## Hop rate and site area of an adlayer from the Einstein relation

### The problem

Hydrogen on W(110) is represented here by a model Langmuir adlayer: a periodic square net of $N$ equivalent sites with spacing $a$, each empty or holding one atom, with no interaction energy between atoms. Site $i$ has occupation $n_i$, and $i\pm1$ are its neighbours along $x$. The coverage is $\rho=\langle n_i\rangle$, the area per site is $s=a^2$, and the number of atoms per unit area is $\nu=\rho/s$. Jumps from $i$ to $i+1$ occur at the rate $c_i^+$ and jumps back at the rate $c_i^-$, where

$$c_i^+=c_i\,n_i(1-n_{i+1}),\qquad c_i^-=c_i\,n_{i+1}(1-n_i),\qquad c_i=\Gamma\,[1+b(n_{i-1}+n_{i+2})].\tag{1}$$

Jumps along $y$ obey the same rule turned through a right angle. Here $\Gamma$ is the hop rate of an isolated atom to one given neighbour, and $b>-1/2$ measures how atoms next to a bond change the rate across it. The square net and the rate law are assumptions, so the inferred values belong to the model.

Two quantities are recorded at one temperature. The first is the decay time $\tau$ of the amplitude of a weak sinusoidal density grating along $x$, with period $\Lambda=$ 2000 nm. The second is

$$S=\frac{\langle X^2(t)\rangle}{Ns\,t},$$

where $X(t)$ is the sum of the $x$ displacements of all atoms during a time $t$ in equilibrium, and $Ns$ is the sample area. The following data are made for the exercise.

| $k$ | $\nu_k$ (nm⁻²) | $\tau_k$ (ms) | $S_k$ (s⁻¹) |
|---|---|---|---|
| 1 | 2.5 | 354 | 1.21 × 10⁶ |
| 2 | 5.0 | 366 | 1.76 × 10⁶ |
| 3 | 7.5 | 355 | 2.05 × 10⁶ |
| 4 | 10.0 | 363 | 1.64 × 10⁶ |

The readings have independent errors, with relative standard deviations $\epsilon_\tau=$ 2 % and $\epsilon_S=$ 3 %. The density scale has a common calibration uncertainty of 2 %, and $\Lambda$ is taken as free of error. The task is to find $a$, $\Gamma$ and $b$ with their uncertainties, and to decide whether the diffusivity depends on coverage.

### The gradient condition

Consider any lattice gas with local, translation-invariant rates $c_i^\pm$ that obey detailed balance with respect to a grand-canonical equilibrium state with summable correlations. In a given configuration the mean current across a bond is $j_i=c_i^+-c_i^-$. The gas satisfies the **gradient condition** if there is a local function $h$ of the occupations, with translates $h_i$, such that

$$j_i=h_i-h_{i+1}\tag{2}$$

in every configuration. For a state that is uniform along $y$, particle conservation then gives

$$\frac{d\langle n_i\rangle}{dt}=\langle j_{i-1}-j_i\rangle=\langle h_{i+1}-2h_i+h_{i-1}\rangle .\tag{3}$$

Assume local equilibrium: for a profile that varies slowly on the scale $a$, replace $\langle h_i\rangle$ by the equilibrium mean $\bar h(\rho)$ at the local coverage. To leading order in gradients, (3) becomes

$$\partial_t\rho=a^2\partial_x^2\bar h(\rho)=\partial_x\big(D\,\partial_x\rho\big),\qquad D=a^2\,\frac{d\bar h}{d\rho}.\tag{4}$$

Equation (3) already contains a second difference, so a correction to $\langle h_i\rangle$ of first order in the gradient enters (4) at third order. The collective, or chemical, diffusivity $D$ is thus fixed by a static average. Linearising (4) about a uniform coverage shows that a weak grating with $\Lambda\gg a$ decays exponentially, with

$$\frac1\tau=\frac{4\pi^2D}{\Lambda^2}.\tag{5}$$

### Mobility and the Einstein relation

Define the mobility by the equilibrium average

$$\sigma=a^2\langle c_i^++c_i^-\rangle .\tag{6}$$

For the exclusion rates (1) this equals $a^2\langle c_i(n_i-n_{i+1})^2\rangle$. Each jump along $x$ changes $X$ by $\pm a$, so

$$\frac{d\langle X^2\rangle}{dt}=2a\Big\langle X\sum_i j_i\Big\rangle+a^2\sum_i\langle c_i^++c_i^-\rangle .$$

By (2), the sum $\sum_i j_i$ telescopes to zero on the periodic lattice in every configuration. Hence $\langle X^2\rangle=N\sigma t$ at all times, and

$$S=\sigma/s.\tag{7}$$

The same coefficient governs the response to a uniform force $F$ along $x$. Let the force multiply $c_i^\pm$ by $e^{\pm E/2}$, with $E=Fa/k_BT$. By detailed balance, the net probability flow into a configuration of equilibrium weight $P$ is $-2P\sinh(E/2)\sum_i j_i=0$, so the equilibrium weights remain stationary. Since $\langle c_i^+\rangle=\langle c_i^-\rangle$, the mean bond current is $(\sigma/a^2)\sinh(E/2)$. To first order in $F$, the flux $J$, defined as $a$ times this current, is $\sigma F/2k_BT$.

To connect $\sigma$ with $D$, let $\mathcal L$ be the generator of the undriven process. For a function $G$ of the configuration, $\mathcal LG=\sum c\,(G'-G)$, where the sum runs over all jumps, $c$ is the rate of a jump and $G'$ is the value after it. Pairing each jump with its reverse by detailed balance gives

$$\langle G^*\mathcal LG\rangle=-\tfrac12\Big\langle\sum c\,|G'-G|^2\Big\rangle .$$

Choose $G=n_q=\sum_i e^{\mathrm iqx_i}n_i$, with an allowed wave number $q\neq0$, and define $h_q$ likewise. Jumps along $y$ leave $n_q$ unchanged, and each jump along $x$ has $|G'-G|^2=2(1-\cos qa)$. The gradient condition gives $\mathcal Ln_q=-2(1-\cos qa)\,h_q$. The factor $1-\cos qa$ cancels between the two sides, leaving

$$\sigma=\frac{2a^2}{N}\langle n_q^*h_q\rangle .$$

Now take $N\to\infty$ and then $q\to0$. With summable correlations,

$$\frac{\langle n_q^*h_q\rangle}{N}\to\sum_i\big(\langle n_ih_0\rangle-\rho\bar h\big)=\frac{\partial\bar h}{\partial(\mu/k_BT)}=\chi\,\frac{d\bar h}{d\rho},$$

where $\mu$ is the chemical potential and $\chi=\partial\rho/\partial(\mu/k_BT)$. If $f(\rho)$ is the free energy per site in units of $k_BT$, then $\mu/k_BT=f'$ and $\chi=1/f''$. Comparison with (4) yields the **Einstein relation**

$$\sigma=2D\chi=\frac{2D}{f''(\rho)},\tag{8}$$

so that the linear response to the force is $J=D\chi F/k_BT$.

### The forward model

The factor $c_i$ in (1) is unchanged by the jump across its bond. Detailed balance therefore holds for independently occupied sites, for which, with the site energy as the zero of energy,

$$f=\rho\ln\rho+(1-\rho)\ln(1-\rho),\qquad \chi=\rho(1-\rho).$$

The current $j_i=c_i(n_i-n_{i+1})$ has the form (2) with

$$h_i=\Gamma\,\big[n_i+b\,(n_{i-1}n_i+n_in_{i+1}-n_{i-1}n_{i+1})\big],$$

because the terms $n_in_{i+1}$ cancel in $h_i-h_{i+1}$. Averaging gives $\bar h=\Gamma(\rho+b\rho^2)$, and (4) and (6) give separately

$$D=s\Gamma(1+2b\rho),\qquad \sigma=2s\Gamma\rho(1-\rho)(1+2b\rho),\tag{9}$$

in agreement with (8). For $b=0$ the model is the symmetric simple exclusion process. Then $h_i=\Gamma n_i$, equation (3) closes without the assumption of local equilibrium, and $D=s\Gamma$ at every coverage.

A constant $D$ does not by itself establish site exclusion. In a zero-range process, sites hold any number of atoms, and an atom leaves site $i$ towards each neighbour at a rate $\gamma(n_i)$, so that $h_i=\gamma(n_i)$. The equilibrium state has independent sites with weights $z^n/[\gamma(1)\cdots\gamma(n)]$, where $z\propto e^{\mu/k_BT}$. Shifting $n$ by one in the average gives $\bar h=z$, whence $D=a^2\,dz/d\rho$ and $\sigma=2a^2z$. Independent atoms have $\gamma(n)=\Gamma n$ and $z=\Gamma\rho$. They too have $D=s\Gamma$, but with $\chi=\rho$.

The Einstein relation separates the two cases. By (7) and (8), the ratio

$$Y=\frac{S}{2D\nu}=\frac{\chi}{\rho}\tag{10}$$

is free of the kinetic parameters. It equals 1 for independent atoms and $1-s\nu$ for the Langmuir layer, whatever the value of $b$.

### Inversion

According to (9), the diffusivity is a straight line in the density:

$$D=A+B\nu,\qquad A=s\Gamma,\qquad B=2bsA.$$

The decay times thus determine two combinations of the three parameters, and (10) supplies $s$. Each row of data gives $D_k$ from (5), $Y_k$ from (10), and an estimate $s_k=(1-Y_k)/\nu_k$.

Write the errors of the readings as $\xi_k=\delta\ln\tau_k$ and $\zeta_k=\delta\ln S_k$, and work to first order in them. Since $D_k\propto1/\tau_k$ and $Y_k\propto S_k\tau_k$,

$$\delta\ln D_k=-\xi_k,\qquad \delta s_k=-\frac{Y_k}{\nu_k}\,(\xi_k+\zeta_k).\tag{11}$$

The standard deviation of $s_k$ is therefore $\epsilon_YY_k/\nu_k$, with $\epsilon_Y=(\epsilon_\tau^2+\epsilon_S^2)^{1/2}=$ 3.6 %. Relative to $s$ this is $\epsilon_Y(1-\rho)/\rho$, so the densest layer fixes the site area best. Weighting by inverse variances gives

$$s=\sum_kw_ks_k,\qquad w_k=\frac{(\nu_k/Y_k)^2}{W},\qquad W=\sum_k(\nu_k/Y_k)^2 .$$

| $k$ | $D_k$ (nm²/s) | $Y_k$ | $s_k$ (nm²) | $w_k$ |
|---|---|---|---|---|
| 1 | 2.86 × 10⁵ | 0.846 | 0.0618 | 0.006 |
| 2 | 2.77 × 10⁵ | 0.636 | 0.0728 | 0.042 |
| 3 | 2.85 × 10⁵ | 0.479 | 0.0695 | 0.166 |
| 4 | 2.79 × 10⁵ | 0.294 | 0.0706 | 0.786 |

The value $Y_4=$ 0.294 ± 0.011 rules out independent atoms. The weighted mean is $s=$ 0.0705 nm², so the data span coverages from 0.18 to 0.70.

The plot below shows the four ratios $Y_k$ against the density, together with the Langmuir line $Y=1-s\nu$ for $s=$ 0.0705 nm² and the value $Y=1$ for independent atoms. The points follow the falling line, whose slope $-s$ gives the site area independently of $\Gamma$ and $b$. The line reaches zero at the density of the full layer, $1/s=$ 14.2 nm⁻².

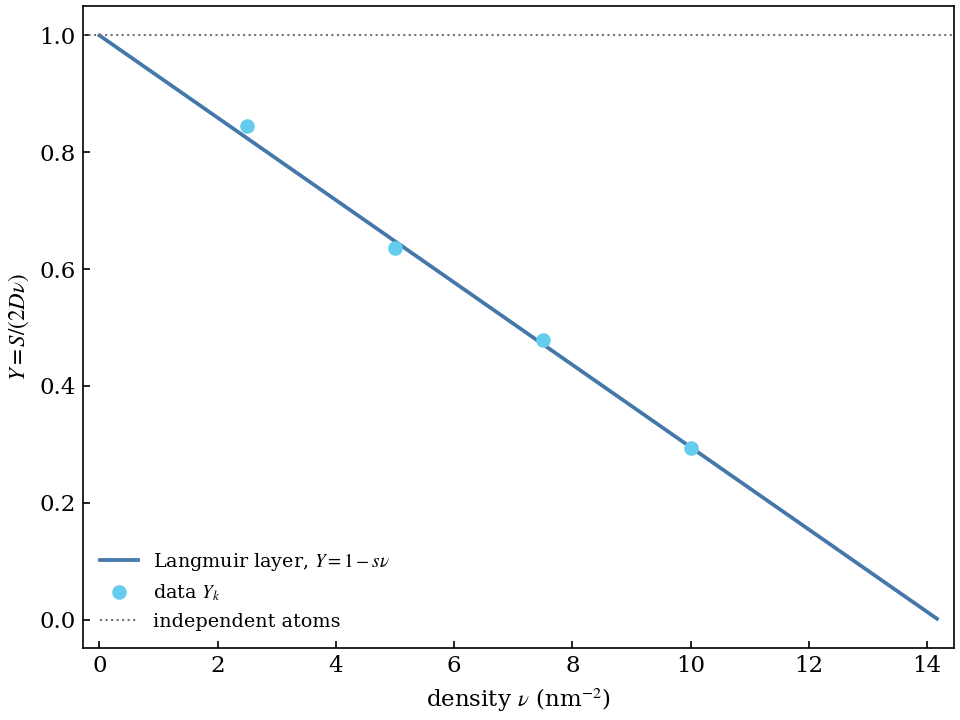

For the line we use unweighted least squares. With $\bar\nu$ the mean of the four densities,

$$A=\sum_k\alpha_kD_k,\qquad B=\sum_k\beta_kD_k,\qquad \beta_k=\frac{\nu_k-\bar\nu}{\sum_l(\nu_l-\bar\nu)^2},\qquad \alpha_k=\tfrac14-\bar\nu\beta_k .$$

This gives $A=$ 2.85 × 10⁵ nm²/s and $B=$ −510 nm⁴/s. The kinetic parameters follow as

$$\Gamma=\frac As,\qquad b=\frac{B}{2As}.\tag{12}$$

Inserted into (5), (7) and (9), these parameters reproduce each of the eight readings within two standard deviations.

### How the errors carry through

The decay times enter both the line and the site area, so the errors of $A$, $B$ and $s$ are correlated. We therefore express every variation through the independent errors $\xi_k$ and $\zeta_k$. The weights may be held fixed: they sum to one, so their variations multiply the differences $s_k-s$, which are themselves of first order. Define

$$g_k=\frac{w_kY_k}{\nu_ks},\qquad p_k=\frac{\alpha_kD_k}{A},\qquad r_k=\frac{\beta_kD_k}{2As}.$$

Equation (11) gives $\delta\ln s=-\sum_kg_k(\xi_k+\zeta_k)$ and $\delta\ln A=-\sum_kp_k\xi_k$. Varying (12), we find

$$\delta\ln\Gamma=\sum_k\big[(g_k-p_k)\,\xi_k+g_k\zeta_k\big],$$

$$\delta b=\sum_k\big\{[b(p_k+g_k)-r_k]\,\xi_k+b\,g_k\zeta_k\big\}.$$

Independent errors add in quadrature, and $\sum_kg_k^2=1/(Ws^2)$. Hence

$$\operatorname{var}\ln s=\frac{\epsilon_Y^2}{Ws^2},\qquad \operatorname{var}\ln\Gamma=\epsilon_\tau^2\sum_k(g_k-p_k)^2+\frac{\epsilon_S^2}{Ws^2},\tag{13}$$

$$\operatorname{var}b=\epsilon_\tau^2\sum_k[b(p_k+g_k)-r_k]^2+\frac{b^2\epsilon_S^2}{Ws^2}.\tag{14}$$

The relative error of $a=\sqrt s$ is half that of $s$. The results, with standard deviations from the random errors, are:

| Parameter | Value | Standard deviation |
|---|---|---|
| $s$ | 0.0705 nm² | 1.3 % |
| $a$ | 0.265 nm | 0.67 % |
| $\Gamma$ | 4.05 × 10⁶ s⁻¹ | 2.9 % |
| $b$ | -0.013 | 0.025 |

The covariance of $\ln A$ and $\ln s$ is $\epsilon_\tau^2\sum_kg_kp_k$. It is negative here, because the densest layer has the largest $g_k$ and enters the intercept with $\alpha_4<0$. Omitting it would lower the estimated error of $\Gamma$ to 2.8 %.

A calibration error multiplies every $\nu_k$ by the same factor $1+\eta$. Since $s_k=1/\nu_k-S_k/(2D_k\nu_k^2)$, it shifts the site area by

$$\delta\ln s=K\eta,\qquad K=\sum_k\frac{w_k(2Y_k-1)}{\nu_ks},$$

with $K=$ −0.42 for these data. The intercept $A$ is unchanged and $\delta\ln B=-\eta$, so $\delta\ln\Gamma=-K\eta$ and $\delta b=-b(1+K)\eta$. The stated calibration uncertainty contributes 0.84 % to both $s$ and $\Gamma$, which raises the total for $\Gamma$ to 3.0 %. The shift of $b$ is proportional to $b$, so a calibration error cannot turn a constant diffusivity into a coverage-dependent one.

By (9), the relative change of $D$ from the empty to the full layer is $2b$, here -2.5 % with a standard deviation of 5.0 %. The data are thus compatible with a coverage-independent chemical diffusivity. If $b=0$ is adopted as a premise, the line reduces to the mean of the $D_k$, and (13) applies with $\alpha_k=1/4$. The simple exclusion model then has $D=$ 2.82 × 10⁻⁹ cm²/s and $\Gamma=$ 4.00 × 10⁶ s⁻¹, and the random error of $\Gamma$ falls to 1.3 %.